In an undoped crystal of the diamond structure the Born charges vanish, so an optical phonon carries no dipole charge. Moving an atom can still create a quadrupole. The figure shows the macroscopic potential energy this gives an electron in a tight-binding model crystal with round parameters, not a particular material. From it you can estimate the dynamical quadrupole $Q$ of one atom, which isn't plotted.

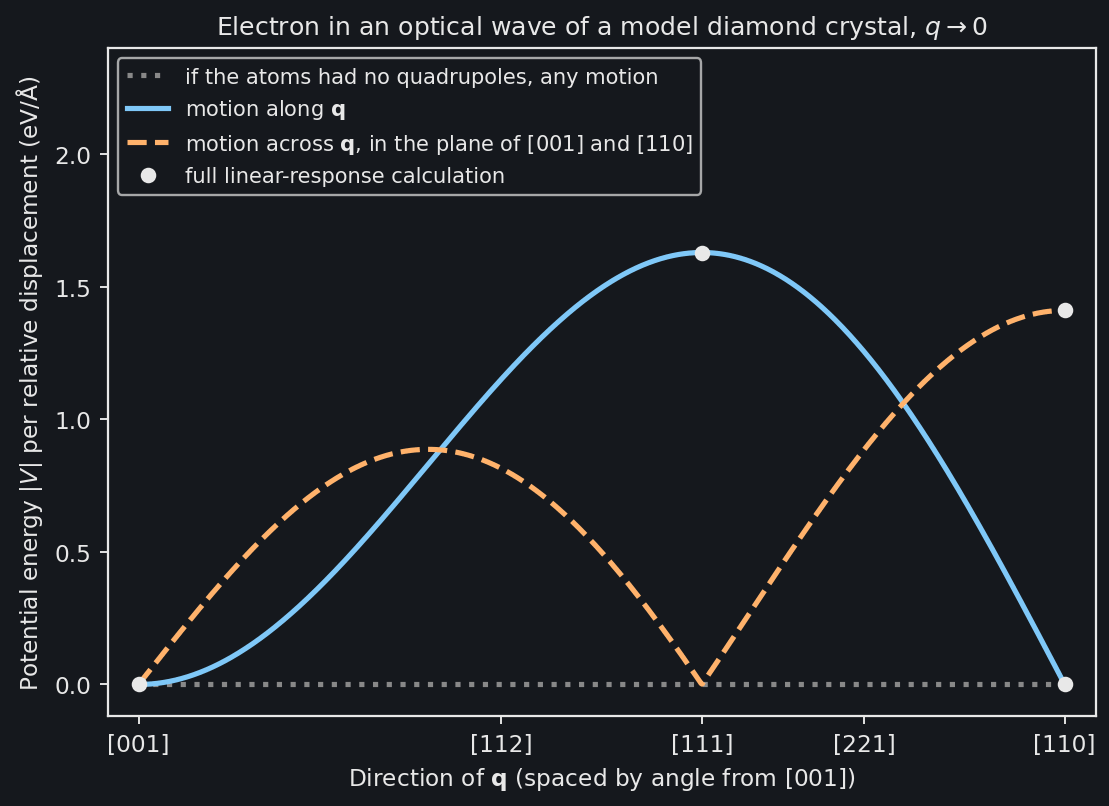

**1. Treat the horizontal axis as a set of limits.** Every position is the same point, $q\to0$, approached from a different direction. An ordinary, analytic coupling would have one limit for a fixed displacement of the atoms. Here the polarization turns with $\mathbf q$, so a varying curve alone doesn't prove that the limit depends on direction. Compare the two ends instead. The dashed motion at [110] is along the $z$ axis, and so is the solid motion at [001]. The displacement is the same, but the heights differ. That difference is the long-range signature.

**2. Use the zeros to identify the source.** A quadrupole gives a charge of order $q^2$, which cancels the $1/q^2$ of the Coulomb interaction and leaves a finite potential energy:

$$V=\Lambda\,\mathbf w\cdot(\hat q_y\hat q_z,\ \hat q_z\hat q_x,\ \hat q_x\hat q_y).$$

Here $\mathbf w$ is the displacement of one sublattice relative to the other, $\hat{\mathbf q}$ is the unit vector along $\mathbf q$, and $\Lambda$ is a constant. The vector in brackets vanishes along [001], where both curves start from zero. Along [111] it is parallel to $\mathbf q$, so only the solid curve survives. Along [110] it is perpendicular to $\mathbf q$, and the roles are exchanged.

The sharp corner of the dashed curve at [111] comes from plotting $|V|$: the signed coupling passes straight through zero there.

**3. Extract the scale where the geometry is simplest.** At [110] the vector is $(0,0,\tfrac12)$. Read the height of the dashed curve at the right-hand edge and double it. This is $\Lambda$ in eV/Å.

Now check it at a second place. At [111] the vector has length $1/\sqrt3$, so the peak of the solid curve times $\sqrt3$ must give the same $\Lambda$. Equivalently, the peak should stand higher than the right-hand edge by a factor $2/\sqrt3\approx1.15$. This is a real test: $Q$ was obtained from a direction equivalent to [110], while the white point at [111] was calculated separately.

**4. Convert the scale into a quadrupole.** In Hartree atomic units,

$$\Lambda=\frac{4\pi Q}{\Omega\epsilon},$$

where $\Omega=250$ bohr³ is the volume of the primitive cell and $\epsilon=5.19$ is the electronic dielectric constant. Since 1 hartree/bohr is 51.42 eV/Å,

$$Q=\frac{250\times5.19}{4\pi\times51.42}\,\Lambda\approx2.01\,\Lambda,$$

with $\Lambda$ in eV/Å and $Q$ in $e\,$bohr. For this crystal, then, the quadrupole is about four times the height you read at [110]. You should land between 5.6 and 5.7 $e\,$bohr. A reading error of 0.02 eV/Å shifts the result by only about 0.08 $e\,$bohr.

The unit is a quadrupole moment, $e\,$bohr², per bohr of displacement. The estimate gives the magnitude only. The two atoms of the cell have opposite quadrupoles, so the sign depends on which one you call the first.

**5. Carry the method to another crystal.** For any undoped insulator with the diamond structure, symmetry fixes the shapes of both curves, and $\Lambda$ stretches them vertically by a common factor. One well-read height is therefore enough to set the scale, and a second tests the reading. But the height measures $Q/(\Omega\epsilon)$, not $Q$ alone. If a second crystal has curves twice as high, its quadrupole could be twice as large, or its screening half as strong at the same cell volume. You need $\Omega$ and $\epsilon$ before you can compare the atoms themselves.